Dear colleague,

In biased bilayer graphene, circularly polarised light at normal incidence addresses the two valleys differently. How does this contrast respond when one condition is changed: the gap, the photon energy, the sign of the bias, the band mass, or the skew coupling between the layers?

Take the two-band model in the basis of the low-energy sites, $|1\rangle$ on one layer and $|2\rangle$ on the other. The valley index is $\tau=\pm1$, the wave vector $\mathbf k$ is measured from the valley point ($K$ for $\tau=1$), and $q=\tau k_x+ik_y$, so that $|q|=k$. The Hamiltonian is
\begin{equation}
H=\begin{pmatrix}\Delta/2 & f\\ f^* & -\Delta/2\end{pmatrix},\qquad
f=-b\,q^{*2}+w\,q,\qquad b=\frac{\hbar^2}{2m}.
\end{equation}
Here $\Delta$ is the signed site-energy difference set by the bias, $m$ the band mass and $w$ the real skew coupling. The term in $b$ has winding number two. The valence band is full, the conduction band is empty, and transitions are vertical.

Let $P_\pm=\partial_{k_x}H\pm i\,\partial_{k_y}H$. With the field amplitude $(\hat x+i\hat y)e^{-i\omega t}$, absorption is governed by $P_+$; with $(\hat x-i\hat y)e^{-i\omega t}$, by $P_-$. The degree of dichroism is
\begin{equation}
\eta=\frac{|\langle c|P_+|v\rangle|^2-|\langle c|P_-|v\rangle|^2}{|\langle c|P_+|v\rangle|^2+|\langle c|P_-|v\rangle|^2}.
\end{equation}

\textbf{The result without skew coupling.} Write $f=|f|e^{-i\chi}$ and $\cos\theta=\Delta/E$, where $E=\sqrt{\Delta^2+4|f|^2}$ is the transition energy. The band states are
\begin{equation}
|c\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\chi}\sin\frac\theta2\end{pmatrix},\qquad
|v\rangle=\begin{pmatrix}-e^{-i\chi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.
\end{equation}
Differentiating $H$ gives, for either valley,
\begin{equation}
P_\tau=-4\tau b\,q^*|1\rangle\langle2|+2\tau w\,|2\rangle\langle1|,\qquad P_{-\tau}=P_\tau^\dagger .
\end{equation}
At $w=0$ the two matrix elements have magnitudes $4bk\cos^2(\theta/2)$ and $4bk\sin^2(\theta/2)$. Hence
\begin{equation}
|\langle c|P_\pm|v\rangle|^2=4b^2k^2(1\pm\tau\cos\theta)^2,\qquad
\eta=\frac{2\tau\cos\theta}{1+\cos^2\theta}\quad(k>0).
\end{equation}
Resonance sets $E=\hbar\omega$, so $\cos\theta=\Delta/\hbar\omega$ and
\begin{equation}
\eta=\frac{2\tau\,\Delta\,\hbar\omega}{(\hbar\omega)^2+\Delta^2},\qquad \hbar\omega>|\Delta|.
\end{equation}

\textbf{Reasoning before numbers.} Stay in the valley $\tau=1$ with $\Delta>0$ and put $x=\cos\theta$. The slope is
\begin{equation}
\frac{d\eta}{dx}=\frac{2(1-x^2)}{(1+x^2)^2}.
\end{equation}
For $0<x<1$ it is positive and falls as $x$ grows. Four predictions follow.

\begin{enumerate}
\item A larger gap at fixed photon energy raises $x$, so $\eta$ rises.
\item A larger photon energy at fixed gap lowers $x$, so $\eta$ falls. If $x$ moves by the same amount as in the first change, this loss exceeds that gain, because the slope is steeper at smaller $x$.
\item Reversing the bias reverses $x$, so $\eta$ changes sign at equal magnitude.
\item A heavier mass does nothing to $\eta$ at fixed photon energy, since $b$ has dropped out. The resonant ring grows as $k\propto\sqrt m$ instead. At fixed $k$, however, a heavier mass reduces $|f|=bk^2$, raises $x$ and raises $\eta$.
\end{enumerate}

\textbf{The calculation.} The reference condition is a gap of 60 meV and a photon energy of 100 meV, which gives $x=$ 0.600. With an assumed mass of 0.04 free-electron masses, the resonant ring has the radius 0.205 nm$^{-1}$. Each row below changes one condition from this reference. The mass in the last two rows is raised to an assumed 0.05 free-electron masses.

\begin{center}
\begin{tabular}{lrr}
Condition & $\eta$ & Change in $\eta$\\
\hline
Reference & 0.882 & \\
Gap raised to 80 meV, fixed $\hbar\omega$ & 0.976 & 0.093\\
Photon energy raised to 150 meV & 0.690 & -0.193\\
Bias reversed, fixed $\hbar\omega$ & -0.882 & -1.765\\
Heavier mass, fixed $\hbar\omega$ & 0.882 & 0\\
Heavier mass, fixed $k$ & 0.932 & 0.050
\end{tabular}
\end{center}

The first two changes move $x$ by equal amounts in opposite directions, and the loss is indeed larger than the gain. In the last row the photon energy has to be retuned to 87.7 meV to stay at the same $k$.

\textbf{Switching on the skew coupling.} Now set the light to the transition at the valley point itself. At $w=0$ both matrix elements vanish there, so $\eta$ is undefined at $k=0$; its limit for $k\to0$ is $\tau$ when $\Delta>0$. What does a nonzero $w$ do?

Symmetry gives the sign. Let $\zeta=e^{2\pi i/3}$. A rotation by $2\pi/3$ takes $q$ to $\zeta^\tau q$ and $q^{*2}$ to $\zeta^{-2\tau}q^{*2}=\zeta^\tau q^{*2}$. Both terms of $f$ therefore acquire the same factor, and
\begin{equation}
U H(\mathbf k)U^\dagger=H(R\mathbf k),\qquad U=\mathrm{diag}(\zeta^\tau,1).
\end{equation}
Assign pseudo-angular momentum $j$ to a state that acquires $e^{-2\pi ij/3}$. Then $j_1-j_2=-\tau$ modulo 3, which is the same class as the winding $2\tau$. For $\Delta>0$ the transition at the valley point runs from $|2\rangle$ to $|1\rangle$, and $P_\pm$ changes $j$ by $\pm1$. Thus $P_{-\tau}$ is allowed and $P_\tau$ is forbidden. The prediction is $\eta=-\tau$, opposite to the limit found without $w$.

The calculation confirms this and shows how far the reversal reaches. The full matrix elements are
\begin{align}
\langle c|P_\tau|v\rangle&=-\tau\left[4bq^*\cos^2\tfrac\theta2+2w\,e^{-2i\chi}\sin^2\tfrac\theta2\right],\\
\langle c|P_{-\tau}|v\rangle&=\tau\left[4bq\,e^{-2i\chi}\sin^2\tfrac\theta2+2w\cos^2\tfrac\theta2\right].
\end{align}
Their squared magnitudes contain the same interference term, $16bw\cos^2\frac\theta2\sin^2\frac\theta2\,\mathrm{Re}(q^*e^{2i\chi})$. It cancels in the difference, which leaves
\begin{equation}
|\langle c|P_+|v\rangle|^2-|\langle c|P_-|v\rangle|^2
=4\tau\cos\theta\,\left(4b^2k^2-w^2\right).
\end{equation}
At $k=0$ the allowed element has magnitude $2|w|$ and the other is zero. So $\eta=-\tau$ for $\Delta>0$, however small the nonzero $w$ is. In the valley $\tau=1$ this lies 2 below the limit without skew coupling.

Moving outward, the sign changes on the circle
\begin{equation}
k_*=\frac{|w|}{2b}=\frac{m|w|}{\hbar^2}.
\end{equation}
It is a circle even though $w$ makes the bands anisotropic, because $\theta$ enters the difference as a factor that does not vanish for $\Delta\neq0$. For an assumed $w$ of 60 meV\,nm and the reference mass, $k_*$ is 0.0315 nm$^{-1}$. The reference wave number 0.205 nm$^{-1}$ lies outside this circle, so at that $k$ the dichroism keeps its original sign in every direction.

The wave number $k$ runs outward from the valley point in the figure, which shows $\eta$ for $\tau=1$ without skew coupling and, along $\pm k_x$, with $w=$ 60 meV nm; the gap is held at 60 meV and the mass at 0.04 free-electron masses, while the photon energy follows the transition energy. With skew coupling, both curves start at $-1$ and cross zero at the same $k_*$, although they separate farther out. Without it, $\eta$ starts from its limit of 1 and stays positive over the range shown.

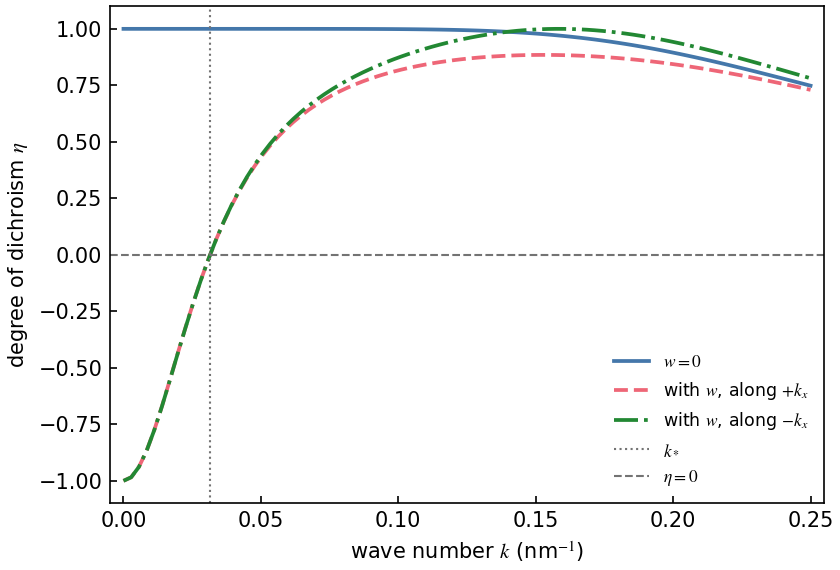

Two further responses follow from the same formula. Doubling $w$ doubles the radius of the reversed region. Reversing the bias exchanges the signs inside and outside while leaving $k_*$ in place.